# Lower flammability limit of warm acetone vapour

I want the lower limit $L$, as a mole fraction of vapour in air, when the contents of a solvent cabinet are at temperature $T$ instead of a reference temperature $T_0$. The pressure $p$ is the same at both temperatures. The claim to derive is

$$\frac{L(T)}{L(T_0)}=1-\frac{T-T_0}{T_f-T_0},\qquad T_0\le T<T_f .$$

## Conventions and common premises

"Fresh mixture" means vapour and air before any reaction, with all the acetone in the gas. All temperatures are absolute. The vapour burns completely:

$$\mathrm{C_3H_6O+4\,O_2\rightarrow 3\,CO_2+3\,H_2O(g)} .$$

I use three quantities.

- $T_f$ is the limit flame temperature. A mixture at the lower limit burns to $T_f$, and $T_f$ is the same for every initial temperature.
- $C$ is the heat capacity at constant pressure per mole of fresh mixture. I take it as independent of temperature and of $L$.
- $q_f$ is the heat released per mole of vapour when the reaction runs at constant pressure with reactants and products both at $T_f$. It is positive. Since $T_f$ is fixed, $q_f$ is a constant.

The choice of $T_f$ as the temperature for $q_f$ matters: the heat of combustion may vary with temperature without entering the result.

## Route 1: enthalpy along a two-step path

I take one mole of fresh mixture at $T$ containing $L$ moles of vapour. It burns adiabatically at constant pressure, with no work except expansion work and with negligible change of kinetic energy taken as a premise. The first law then says that the enthalpy of the final products equals that of the fresh mixture.

Enthalpy is a state function, so I may replace the real process by a convenient path between the same end states.

**Step 1.** Warm the unreacted mixture from $T$ to $T_f$:

$$\Delta H_1=\int_T^{T_f} C\,dT'=C\,(T_f-T).$$

**Step 2.** Let the vapour react at $T_f$:

$$\Delta H_2=-L\,q_f .$$

At the limit the products end at $T_f$, so these two steps complete the path. Their sum must vanish:

$$C\,(T_f-T)-L\,q_f=0
\quad\Longrightarrow\quad
L(T)=\frac{C\,(T_f-T)}{q_f}. \tag{1}$$

This is the lower edge of the burning range. If the mole fraction exceeds (1), then $Lq_f>C(T_f-T)$, and the surplus heat warms the products above $T_f$. If it is smaller, the heat does not suffice to reach $T_f$.

I write (1) at $T$ and at $T_0$ and divide. Both $C$ and $q_f$ cancel:

$$\frac{L(T)}{L(T_0)}=\frac{T_f-T}{T_f-T_0}
=\frac{(T_f-T_0)-(T-T_0)}{T_f-T_0}
=1-\frac{T-T_0}{T_f-T_0}.$$

**Check by the other path.** I can instead let the reaction run at $T$ and warm the products afterwards. Let $g$ be the heat capacity of the products minus that of the consumed reactants, per mole of vapour burned, taken constant for this check. Kirchhoff's law gives the heat of reaction at $T$ as $q(T)=q_f+g(T_f-T)$. The burned gas from one mole of fresh mixture has heat capacity $C+gL$. The balance is

$$L\,[q_f+g(T_f-T)]=(C+gL)(T_f-T).$$

The terms in $g$ cancel and (1) returns.

## Route 2: structure of a steady flame

Now I start from transport in a flat flame and find its temperature from the heat and fuel fluxes at the reaction sheet.

I place the flame at rest at $z=0$. Fresh gas enters from $z\to-\infty$ at temperature $T$ and vapour mole fraction $L$. The total molar flux ahead of the sheet is $N>0$, directed towards positive $z$. Reaction is confined to the sheet, which consumes all the vapour that reaches it.

**Fuel ahead of the sheet.** Let $x(z)$ be the vapour mole fraction, $n$ the molar density and $D$ the diffusion coefficient, with $nD$ constant. With Fick's law relative to the molar-average velocity, the net vapour flux is $Nx-nD\,x'$. There is no reaction for $z<0$, so this flux does not depend on $z$:

$$N x'=nD\,x'' .$$

The conditions are $x(-\infty)=L$ and $x(0)=0$. The solution is

$$x(z)=L\left(1-e^{Nz/(nD)}\right),\qquad z<0 .$$

At the sheet the convective part $Nx$ vanishes, and diffusion delivers

$$-nD\,x'(0^-)=N L . \tag{2}$$

**Heat ahead of the sheet.** In the steady non-reacting zone every species has a constant net flux. For vapour this flux is $NL$, and for air it is $N(1-L)$. For the combustion products it is zero, because none enter with the fresh gas. The heat capacity carried by the net fluxes is therefore $NC$, with the same fresh-mixture $C$ as above, even though products may be present locally by diffusion.

Let $\theta(z)$ be the local temperature and $\lambda$ a constant thermal conductivity. Energy conservation gives

$$N C\,\theta'=\lambda\,\theta'' .$$

With $\theta(-\infty)=T$ and sheet temperature $\theta(0)=T_b$,

$$\theta(z)=T+(T_b-T)\,e^{NCz/\lambda},\qquad z<0 .$$

The heat conducted from the sheet into the fresh gas is

$$\lambda\,\theta'(0^-)=N C\,(T_b-T). \tag{3}$$

**Behind the sheet.** The burned gas obeys an equation of the same form, with positive coefficients. Its solutions are a constant plus a growing exponential. A bounded temperature as $z\to+\infty$ removes the exponential. The burned gas stays at $T_b$, and no heat is conducted into it.

**Joining the two sides.** At the sheet, reactants and products are both at $T_b$. The heat released there must equal the heat conducted forward. At the limit $T_b=T_f$, so the heat of reaction is $q_f$. From (2) and (3),

$$N C\,(T_f-T)=q_f\,N L .$$

The flux $N$ cancels. The coefficients $\lambda$ and $D$ have already dropped out of the two sheet fluxes, so the result does not require heat and fuel to diffuse equally fast. What remains is

$$L(T)=\frac{C}{q_f}\,(T_f-T).$$

This is a straight line in the feed temperature, with zero at $T=T_f$ and slope $-C/q_f$. To fix the slope I use the reference point:

$$L(T_0)=\frac{C}{q_f}(T_f-T_0)
\quad\Longrightarrow\quad
-\frac{C}{q_f}=-\frac{L(T_0)}{T_f-T_0}.$$

The line through that point is

$$L(T)=L(T_0)-\frac{L(T_0)}{T_f-T_0}\,(T-T_0),$$

and division by $L(T_0)$ gives the stated law.

## Numbers for a warm cabinet

I use a model acetone–air mixture with an assumed limit flame temperature of 1600 K and an assumed lower limit of 2.5 % at 298 K. The cabinet is at 328 K. The results below belong to this model.

| Quantity | Value |
|---|---:|
| $L(T)/L(T_0)$ | 0.9770 |
| Lower limit in the warm cabinet | 2.442 % |
| Fall of the limit per kelvin, in percentage points | 0.00192 |

Suppose a detector reads mole fraction and its alarm is set at 25 % of the reference limit. The alarm mole fraction stays fixed while the limit falls. In the warm cabinet the same setting is 25.59 % of the limit there, so the alarm comes closer to the flammable range.

## What the constant heat capacity does

Both routes need $C$ to be the same at the two limit compositions. I can see what changes if air has molar heat capacity $C_A$ and the vapour has $rC_A$, both independent of temperature. Then

$$C(L)=C_A\,[1+(r-1)L].$$

I put this into (1), write $L_0=L(T_0)$ and $s=(T_f-T)/(T_f-T_0)$, and divide by the balance at $T_0$:

$$\frac{L}{L_0}=s\,\frac{1+(r-1)L}{1+(r-1)L_0}.$$

Multiplying out and collecting $L$ gives

$$\frac{L}{L_0}=\frac{s}{1+(r-1)L_0(1-s)} .$$

For $r=1$ this is the linear law. For $r>1$ and $T_0<T<T_f$ the denominator exceeds 1, so the limit lies below the straight line. With an assumed $r$ of 3, the model limit in the warm cabinet is 2.440 %, which is lower than the linear value by 0.12 % of that value.

Compared with the linear law, the limit with composition-dependent heat capacity is lower by the percentage of the linear value plotted here against $T$ for three values of $r$, with $T_0$ = 298 K, $T_f$ = 1600 K and $L_0$ = 2.5 % held fixed. The shortfall starts from zero at $T_0$ and grows with warming, faster for larger $r$.

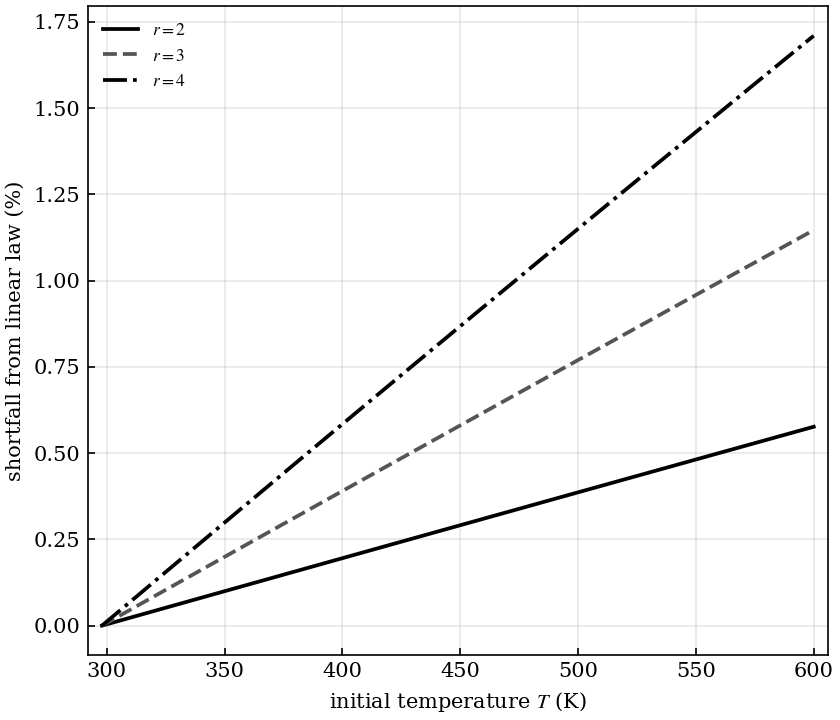

## What each route assumes

**Both routes** assume:

- a limit flame temperature $T_f$ that does not depend on the initial temperature;
- a constant heat capacity $C$ per mole of fresh mixture;
- complete combustion of the vapour at the same fixed pressure;
- no reaction or condensation in the mixture before the flame reaches it;
- no heat loss to the surroundings.

**Route 1** also assumes that the change of kinetic energy can be left out and that no work other than expansion work is done. It compares end states, so it needs no flame shape, reaction-zone thickness or transport law.

**Route 2** also assumes:

- a steady, flat flame with reaction confined to a thin sheet;
- Fick's law for the vapour and Fourier's law for heat, with constant $nD$ and $\lambda$;
- an energy flux made up of conduction and the enthalpy carried by the species, without radiation, kinetic energy or viscous heating.